# Anisotropic Kondo flow and its Kondo temperature

## Model and conventions

I set $\hbar=k_B=1$, work at zero temperature and measure energies from the Fermi level. A degenerate doublet, described by a pseudospin $\mathbf S$ of length 1/2, couples to one channel of noninteracting electrons. The channel has a flat density of states $\rho$ per spin between $-D$ and $D$, normalised so that $N^{-1}\sum_k\to\rho\int d\epsilon$. The electron operator at the impurity is $\psi_\sigma=N^{-1/2}\sum_k c_{k\sigma}$. Its spin is $s_\mu=\psi^\dagger t_\mu\psi$, where $t_\mu$ is half the Pauli matrix. The Hamiltonian is

$$H=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}+J_zS_zs_z+\frac{J_\perp}{2}\left(S^+s^-+S^-s^+\right).\tag{1}$$

Positive exchange is antiferromagnetic. The dimensionless couplings are $g_z=\rho J_z$ and $g_\perp=\rho J_\perp$, both taken small compared with 1. I lower the cutoff to $\Lambda=De^{-l}$ and let the couplings change with $l$ so that the low-energy physics stays the same.

A rotation of the pseudospin by $\pi$ about the $z$ axis reverses $J_\perp$ and leaves $J_z$ alone, so the sign of $J_\perp$ cannot affect an energy scale. I therefore write the starting values as

$$z_0=g_z(0),\qquad p_0=|g_\perp(0)|.$$

## The result to be derived

To second order in the couplings,

$$\frac{dg_z}{dl}=g_\perp^2,\qquad \frac{dg_\perp}{dl}=g_zg_\perp,\tag{2}$$

and $C=g_z^2-g_\perp^2$ is conserved. I put $L=\sqrt{z_0^2-p_0^2}$ when $C\ge0$ and $\Omega=\sqrt{p_0^2-z_0^2}$ when $C<0$.

Every point of the line $g_\perp=0$ is a fixed point. For $z_0\le-p_0$ the flow ends on that line, at $g_z=-L$. For $p_0>0$ and $z_0>-p_0$ the solution of (2) diverges at a finite $l=l_K$. I define the Kondo temperature by $T_K=De^{-l_K}$, and the claim is

$$\ln\frac{D}{T_K}=\begin{cases}\dfrac{\arccos(z_0/p_0)}{\Omega}, & |z_0|<p_0,\\[2ex] \dfrac{1}{z_0}, & z_0=p_0,\\[2ex] \dfrac{\operatorname{artanh}(L/z_0)}{L}, & z_0>p_0,\end{cases}\tag{3}$$

with the arccosine between 0 and $\pi$.

## Route A: removing states at the band edges

### The effective Hamiltonian

For this route I allow three different couplings and write the exchange as

$$V=\sum_\mu J_\mu S_\mu\,\psi^\dagger t_\mu\psi,\qquad \mu=x,y,z.$$

At cutoff $\Lambda$ I remove a shell of width $\Lambda\,dl$ at each band edge. Let $P$ project on the states with the upper shell empty and the lower shell full, and let $Q=1-P$. An empty or full shell carries no spin, so $PVP$ is the exchange with the retained electrons. With $H_0$ the kinetic energy, second-order perturbation theory adds

$$\delta V=PVQ\,\frac{1}{E-H_0}\,QVP.$$

To first order in $dl$, an intermediate state contains either one electron in the upper shell or one hole in the lower shell. I take $E$ and the energies of the scattered electrons to be small compared with $\Lambda$, and replace each denominator by $-\Lambda$. The sum over one shell gives $\rho\Lambda\,dl$. Each of the two processes thus carries the factor $-\rho\,dl$.

### The two processes

In the particle process, the vertex $\nu$ lifts a retained electron into the upper shell and the vertex $\mu$ brings it back. The impurity operators and the electron spin matrices stand in the same order:

$$\delta V_{\rm p}=-\rho\,dl\sum_{\mu\nu}J_\mu J_\nu\,S_\mu S_\nu\;\psi^\dagger t_\mu t_\nu\psi.$$

Here and in the rest of this route, $\psi$ is built from the retained states.

In the hole process, the vertex $\nu$ first moves an electron from a state $K$ of the lower shell into the retained band. The vertex $\mu$ then refills $K$. The operator product is

$$S_\mu S_\nu\,(c_K^\dagger t_\mu\psi)(\psi^\dagger t_\nu c_K).$$

In the full shell $c^\dagger_{K\gamma}c_{K\gamma'}$ becomes $\delta_{\gamma\gamma'}$, which leaves $S_\mu S_\nu\,(t_\nu t_\mu)_{\alpha\beta}\,\psi_\beta\psi^\dagger_\alpha$, summed over the spin indices. Moving $\psi^\dagger_\alpha$ to the left gives a minus sign and an anticommutator term. That term is proportional to $\sum_\mu J_\mu^2S_\mu^2$, a constant, and I drop it. What remains is

$$\delta V_{\rm h}=+\rho\,dl\sum_{\mu\nu}J_\mu J_\nu\,S_\mu S_\nu\;\psi^\dagger t_\nu t_\mu\psi.$$

The sum of the two processes is a commutator:

$$\delta V=-\rho\,dl\sum_{\mu\nu}J_\mu J_\nu\,S_\mu S_\nu\;\psi^\dagger[t_\mu,t_\nu]\psi.\tag{4}$$

The terms with $\mu=\nu$ vanish, so no potential scattering is generated. The terms $(x,y)$ and $(y,x)$ combine into

$$-\rho\,dl\,J_xJ_y\,[S_x,S_y]\;\psi^\dagger[t_x,t_y]\psi=+\rho\,dl\,J_xJ_y\,S_z\,\psi^\dagger t_z\psi,$$

because each commutator supplies a factor $i$. The other two pairs follow by cyclic permutation. Hence $\delta V$ has the form of $V$, with

$$\frac{dJ_z}{dl}=\rho J_xJ_y,\qquad \frac{dJ_x}{dl}=\rho J_yJ_z,\qquad \frac{dJ_y}{dl}=\rho J_zJ_x.$$

Setting $J_x=J_y=J_\perp$ and multiplying by $\rho$ gives (2).

### Integration by quadrature

From (2),

$$\frac{dC}{dl}=2g_zg_\perp^2-2g_\perp\,g_zg_\perp=0.$$

I use this to eliminate $g_\perp$, which leaves one equation:

$$\frac{dg_z}{dl}=g_z^2-C.\tag{5}$$

**Case $z_0\le-p_0$.** Here $C=L^2$ and $z_0\le-L$. The right side of (5) is positive below $-L$ and vanishes at $-L$. The coupling $g_z$ therefore rises monotonically to $-L$, or sits there from the start. Then $g_\perp^2=g_z^2-L^2$ tends to zero, and the flow ends on the fixed line.

**Case $|z_0|<p_0$.** Here $C=-\Omega^2$, the right side of (5) has no zero, and $g_z$ reaches infinity at

$$l_K=\int_{z_0}^\infty\frac{dg}{g^2+\Omega^2}=\frac1\Omega\left(\frac\pi2-\arctan\frac{z_0}{\Omega}\right).$$

I write $z_0=p_0\cos\theta$ and $\Omega=p_0\sin\theta$ with $0<\theta<\pi$. The bracket is then $\theta=\arccos(z_0/p_0)$, which gives the first line of (3).

**Case $z_0=p_0>0$.** Here $C=0$ and $l_K=\int_{z_0}^\infty dg/g^2=1/z_0$, the second line.

**Case $z_0>p_0>0$.** Now $z_0>L$, so the flow starts above both zeros of the right side of (5), and

$$l_K=\int_{z_0}^\infty\frac{dg}{g^2-L^2}=\frac1{2L}\ln\frac{z_0+L}{z_0-L}=\frac{\operatorname{artanh}(L/z_0)}{L}.$$

This is the third line. With $z_0=p_0\cosh\eta$ it reads $l_K=\eta/(p_0\sinh\eta)$, while the first line reads $l_K=\theta/(p_0\sin\theta)$. The substitution $\theta=i\eta$ turns one into the other, and both tend to $1/p_0$ at the isotropic point. The three lines of (3) are thus one analytic function.

## Route B: a gas of spin flips in imaginary time

### Absorbing the longitudinal exchange

I start again from (1), this time with a linear dispersion. I represent the channel as a chiral fermion of velocity $v$ on an infinite line, with the impurity at $x=0$ and $\rho=1/(2\pi v)$. The cutoff is a short time $\tau_c$, whose starting value I identify with $1/D$.

I use the bosonization identity

$$\psi_\sigma(x)=\frac{F_\sigma\,e^{-i\varphi_\sigma(x)}}{\sqrt{2\pi v\tau_c}},\qquad [\varphi_\sigma(x),\partial_{x'}\varphi_{\sigma'}(x')]=2\pi i\,\delta_{\sigma\sigma'}\,\delta(x-x').$$

The $F_\sigma$ are Klein factors, and the normal-ordered density is $\partial_x\varphi_\sigma/2\pi$. The exchange contains the spin field $\varphi=(\varphi_\uparrow-\varphi_\downarrow)/\sqrt2$ and not the charge field, which I leave out. In terms of $\varphi$,

$$s_z=\frac{\partial_x\varphi(0)}{2\sqrt2\,\pi},\qquad s^-=\frac{F_\downarrow^\dagger F_\uparrow\,e^{-i\sqrt2\varphi(0)}}{2\pi v\tau_c}.$$

Raising and lowering of a spin 1/2 must alternate, so the Klein factors cancel in pairs and I omit them. Using $J=2\pi vg$ for each coupling, I obtain

$$H=\frac{v}{4\pi}\int(\partial_x\varphi)^2dx+\frac{vg_z}{\sqrt2}S_z\,\partial_x\varphi(0)+\frac{y}{\tau_c}\left(S^+e^{-i\sqrt2\varphi(0)}+\text{h.c.}\right),$$

with $y=g_\perp/2$.

Now I apply $U=\exp[i\gamma S_z\varphi(0)]$. The commutators give

$$U\,\partial_x\varphi\,U^\dagger=\partial_x\varphi-2\pi\gamma S_z\,\delta(x),\qquad US^+U^\dagger=S^+e^{i\gamma\varphi(0)}.$$

The kinetic term acquires $-v\gamma S_z\,\partial_x\varphi(0)$. The other new terms are proportional to $S_z^2=1/4$ and are constants. The choice $\gamma=g_z/\sqrt2$ cancels the longitudinal exchange and leaves

$$UHU^\dagger=\frac{v}{4\pi}\int(\partial_x\varphi)^2dx+\frac{y}{\tau_c}\left(S^+e^{-i\lambda\varphi(0)}+\text{h.c.}\right),$$

where $\lambda=\sqrt2-\gamma$. I define

$$\kappa=\frac{\lambda^2}{2}=\left(1-\frac{g_z}{2}\right)^2.\tag{6}$$

### The partition function

I expand the partition function in $y$ on an imaginary-time interval of length $\beta\to\infty$. A term of order $2n$ has flips at times $\tau_1<\dots<\tau_{2n}$. I give them the charges $q_i=\pm1$, which alternate and sum to zero.

The free field is Gaussian. For separations large compared with $\tau_c$, the average of the exponentials is the product over pairs of $(|\tau_j-\tau_i|/\tau_c)^{\lambda^2q_iq_j}$. I impose the cutoff as a hard core, which keeps any two flips at least $\tau_c$ apart. With $Z_0$ the partition function at $y=0$,

$$\frac{Z}{Z_0}=\sum_{n}y^{2n}\int_{\tau_1<\dots<\tau_{2n}}\prod_{i=1}^{2n}\frac{d\tau_i}{\tau_c}\;e^{2\kappa W},\qquad W=\sum_{i<j}q_iq_j\ln\frac{|\tau_j-\tau_i|}{\tau_c}.\tag{7}$$

This is a gas of alternating charges with fugacity $y$ and a logarithmic interaction of strength $2\kappa$.

I can check the normalisation at $g_z=0$ without bosons. Two flips a time $\tau$ apart bring two vertices $J_\perp/2$ and two free propagators of magnitude $\rho/\tau$. Their weight is $(g_\perp/2)^2/\tau^2$, which agrees with (7) at $\kappa=1$.

I now raise $\tau_c$ to $\tau_c(1+dl)$ and require (7) to keep its form. This has two effects, which add to first order in $dl$.

### The explicit powers of the cutoff

Neutrality gives $\sum_{i<j}q_iq_j=-n$. The term of order $2n$ therefore contains $y$ and the explicit $\tau_c$ in the combination $(y\,\tau_c^{\kappa-1})^{2n}$. Holding this fixed gives

$$\frac{dy}{dl}=(1-\kappa)\,y.\tag{8}$$

### The close pairs

Neighbouring flips with a separation between $\tau_c$ and $\tau_c(1+dl)$ are excluded by the new hard core, so I integrate them out. I take the gas to be dilute, $|y|\ll1$, and treat one such pair at a time.

Let the pair lie between the remaining flips $m$ and $m+1$. Alternation fixes its charges: $-q_m$ at time $\tau$ and $+q_m$ at $\tau+\tau_c$. The remaining flips produce the potential

$$\Phi(\tau)=\sum_iq_i\ln\frac{|\tau-\tau_i|}{\tau_c}.$$

The integral over the separation of the pair gives $\tau_c\,dl$, and the pair's internal interaction factor is 1. Its weight is

$$y^2\,dl\,\frac{d\tau}{\tau_c}\,e^{2\kappa q_m[\Phi(\tau+\tau_c)-\Phi(\tau)]}\simeq y^2\,dl\,\frac{d\tau}{\tau_c}\left[1+2\kappa q_m\tau_c\,\Phi'(\tau)\right],$$

where I have expanded to dipole order. Integration over the interval gives

$$y^2\,dl\left[\frac{\tau_{m+1}-\tau_m}{\tau_c}+2\kappa q_m(\Phi_{m+1}-\Phi_m)\right].$$

Here $\Phi_m$ is the potential at flip $m$ from all the other flips, since the logarithm of flip $m$ itself is cut off at $\tau_c$. Shifting the ends of the interval by an amount of order $\tau_c$ adds a constant of order $y^2dl$ per flip. Such a constant contributes a term of order $y^3$ to (8), and I drop it.

Next I sum over all intervals, including the two outer ones. For these I set $q_0=-q_1$ and $\Phi_0=\Phi_{2n+1}=0$, because the potential of a neutral set vanishes far away. The first terms add up to $y^2dl\,\beta/\tau_c$. This is the same for every configuration and shifts the free energy. For the second terms, $q_{m-1}=-q_m$ gives

$$\sum_{m=0}^{2n}q_m(\Phi_{m+1}-\Phi_m)=-2\sum_{m=1}^{2n}q_m\Phi_m=-4W.$$

Each remaining configuration is thus multiplied by $\exp(-8\kappa y^2W\,dl)$. Comparing with the factor $e^{2\kappa W}$ in (7), I find

$$\frac{d\kappa}{dl}=-4\kappa y^2.\tag{9}$$

### Weak coupling

I put $\xi=1-\kappa$ and keep the terms of (8) and (9) that are quadratic in $\xi$ and $y$:

$$\frac{d\xi}{dl}=4y^2,\qquad\frac{dy}{dl}=\xi y.\tag{10}$$

By (6), $\xi=g_z-g_z^2/4$, so replacing $\xi$ by $g_z$ changes these equations at cubic order. With $2y=g_\perp$ they are the flow (2).

Equations (8) and (9) conserve $2(\kappa-1-\ln\kappa)-4y^2$, as differentiation shows. The quadratic part of this quantity is $\xi^2-4y^2$. It is conserved by (10) and is the invariant $C$.

### Integration by a linear equation

For $p_0>0$ I follow the inverse fugacity $u=1/(2|y|)$, with primes now denoting $d/dl$. From (10), $u'=-\xi u$, and a second derivative gives

$$u''=(\xi^2-4y^2)\,u=Cu,\qquad u(0)=\frac1{p_0},\qquad u'(0)=-\frac{z_0}{p_0}.$$

This equation is linear with a constant coefficient. Its solutions are

$$p_0u(l)=\begin{cases}\cos\Omega l-(z_0/\Omega)\sin\Omega l, & C<0,\\ 1-z_0l, & C=0,\\ \cosh Ll-(z_0/L)\sinh Ll, & C>0.\end{cases}$$

The fugacity diverges at the first positive zero $l_K$ of $u$. The time cutoff there is $e^{l_K}/D=1/T_K$.

- For $C<0$ the solution equals $\sin(\theta-\Omega l)/\sin\theta$ with $\cos\theta=z_0/p_0$. Its first zero is $l_K=\theta/\Omega$.
- For $C=0$ and $z_0>0$ the zero is $l_K=1/z_0$.
- For $C>0$ and $z_0>0$ the zero obeys $\tanh Ll_K=L/z_0$, which has a solution because $L<z_0$.
- For $C\ge0$ and $z_0<0$ there is no zero and $u$ grows without bound. The fugacity tends to zero and $\xi=-u'/u$ tends to $-L$.

The first three cases are (3). The last is the flow onto the fixed line, where the flips disappear from the gas at long times.

## Consequences for a crystal-field doublet

Three limits follow from (3). At $z_0=0$ the logarithm is $\pi/(2p_0)$. As $z_0$ approaches $-p_0$ from above, it grows as $\pi/\Omega$, so $T_K$ goes to zero continuously at the boundary. For $z_0>p_0$, the identity $(z_0+L)(z_0-L)=p_0^2$ gives

$$T_K=D\left(\frac{p_0}{z_0+L}\right)^{1/L},$$

which vanishes as the power $p_0^{1/z_0}$ when $p_0\to0$.

As a model of Ce in a hexagonal host such as Y or La, I assume one $f$ electron in a $j=5/2$ multiplet and a crystal field with sixfold axial symmetry. Such a field connects states whose projections $m$ differ by a multiple of 6. No two different states of the multiplet do, so the levels are the time-reversed doublets $\pm1/2$, $\pm3/2$ and $\pm5/2$. I assume that the excited doublets lie above $D$ and leave them out.

I also assume an exchange $\mathcal J\,\mathbf j\cdot\mathbf s$ at the cutoff $D$. Within the doublet $\pm m$, the operator $j_z$ becomes $2mS_z$. For $m=1/2$, the matrix element $\sqrt{j(j+1)+1/4}=3$ turns $j^\pm$ into $3S^\pm$, so $J_z=\mathcal J$ and $J_\perp=3\mathcal J$. With $w=\rho|\mathcal J|$,

$$\ln\frac{D}{T_K}=\frac{\arccos(\pm1/3)}{2\sqrt2\,w},$$

where the sign is that of $\mathcal J$. Since $p_0>|z_0|$, this doublet has a Kondo temperature for either sign of the exchange.

For $m=3/2$ and $m=5/2$, the operator $j^\pm$ has no matrix element within the doublet, and this exchange puts the system on the fixed line. A flip of the $\pm3/2$ doublet does conserve angular momentum if the channel itself carries the projections $\pm3/2$. For that second model I assume $z_0=\pm3w$ and $p_0=w$.

With the assumed values $w$ = 0.05 and $D$ = 10 meV, and with $k_B$ restored, I get the following. The numbers belong to these models and not to a real alloy.

| Doublet | $z_0$ | $p_0$ | $\ln(D/k_BT_K)$ | $T_K$ in K |
|---|---|---|---|---|
| $\pm1/2$ | $w$ | $3w$ | 8.70 | 0.0193 |
| $\pm1/2$ | $-w$ | $3w$ | 13.5 | 1.57 × 10⁻⁴ |
| $\pm3/2$ | $3w$ | $w$ | 12.5 | 4.48 × 10⁻⁴ |
| $\pm3/2$ | $-3w$ | $w$ | no divergence | none |

Reversing the exchange of the $\pm1/2$ doublet from antiferromagnetic to ferromagnetic lowers $T_K$ by a factor of 122. In the last row the flow ends at $g_\perp=0$ and $g_z$ = −0.141.

The plot below shows (3) against $z_0/p_0$ for $p_0=w$ and $p_0=3w$, with $w$ = 0.05, and marks the first three rows of the table as points. The logarithm falls as $z_0$ increases and passes smoothly through the isotropic point, where the three lines of (3) meet. Towards $z_0=-p_0$ it grows without bound, so $T_K$ goes to zero.

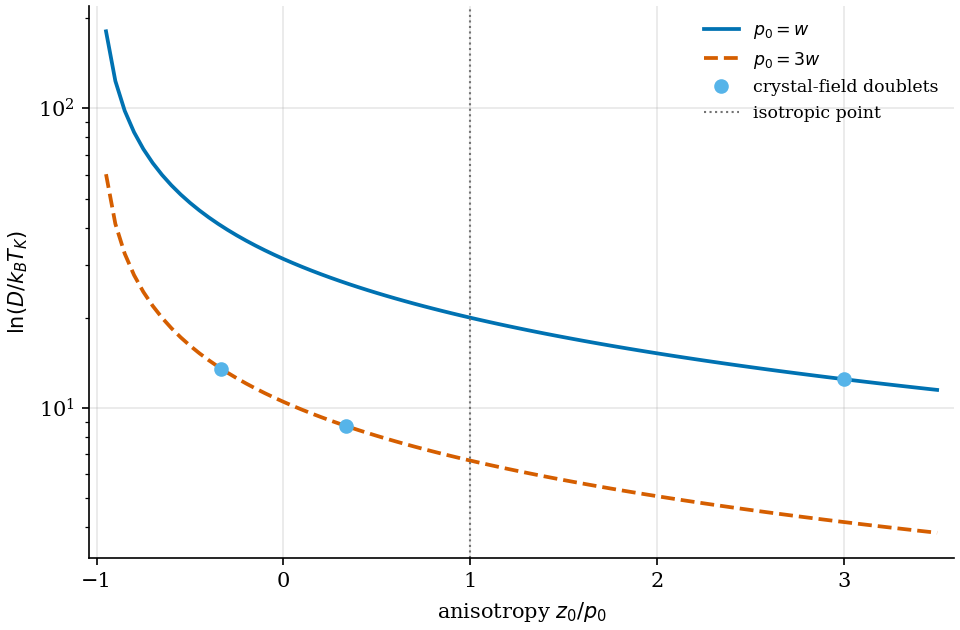

## What each route assumes

**Both routes** use a degenerate doublet, one channel of noninteracting electrons, a constant density of states and zero temperature. Both keep the flow to second order in couplings that are small compared with 1.

**Route A** expands in all components of the exchange on the same footing. It uses a sharp energy cutoff placed symmetrically about the Fermi level, which gives the particle and hole processes equal weight. It replaces the energy denominators by $-\Lambda$, so the couplings carry no dependence on the energies of the scattered electrons. It does not need $J_x=J_y$ until the last step.

**Route B** needs $J_x=J_y$ from the start, so that each impurity flip is tied to one opposite electron flip. It needs a linear dispersion for bosonization, and it keeps $g_z$ to all orders in (6), with $g_z$ defined by the bosonic cutoff. Its expansion is in the fugacity, through the dilute gas, the hard core and the dipole form of a close pair. Because I dropped terms of order $y^3$, equations (8) and (9) do not give the complete cubic flow. The identification $\tau_c=1/D$ is a convention, and a numerical factor in it would rescale $T_K$ by a constant.

**The definition of $T_K$** extends the second-order flow to infinite coupling. If I stop instead at a value $g_z=g_1>z_0$ with $0<g_1\ll1$ and $|C|\ll g_1^3$, equation (5) shortens the interval in $l$ by

$$\int_{g_1}^\infty\frac{dg}{g^2-C}=\frac1{g_1}+\frac{C}{3g_1^3}+\dots$$

The starting couplings enter only through the terms in $C$, which are small compared with 1 in this limit. To leading order the shift therefore rescales $T_K$ by the constant $e^{1/g_1}$.

A cubic term has a different effect. On the isotropic line, $dg/dl=g^2+bg^3$ integrates to

$$l=\left[-\frac1g-b\ln g+b\ln(1+bg)\right]_{z_0}^{g_1}.$$

This is $1/z_0+b\ln z_0$ plus terms that stay finite as $z_0\to0$, so the cubic term multiplies $T_K$ by $z_0^{-b}$. Neither route as carried out here determines $b$. Equation (3) is therefore the leading term of $\ln(D/T_K)$ at weak coupling, of first order in the inverse couplings, and it leaves the prefactor of $T_K$ open.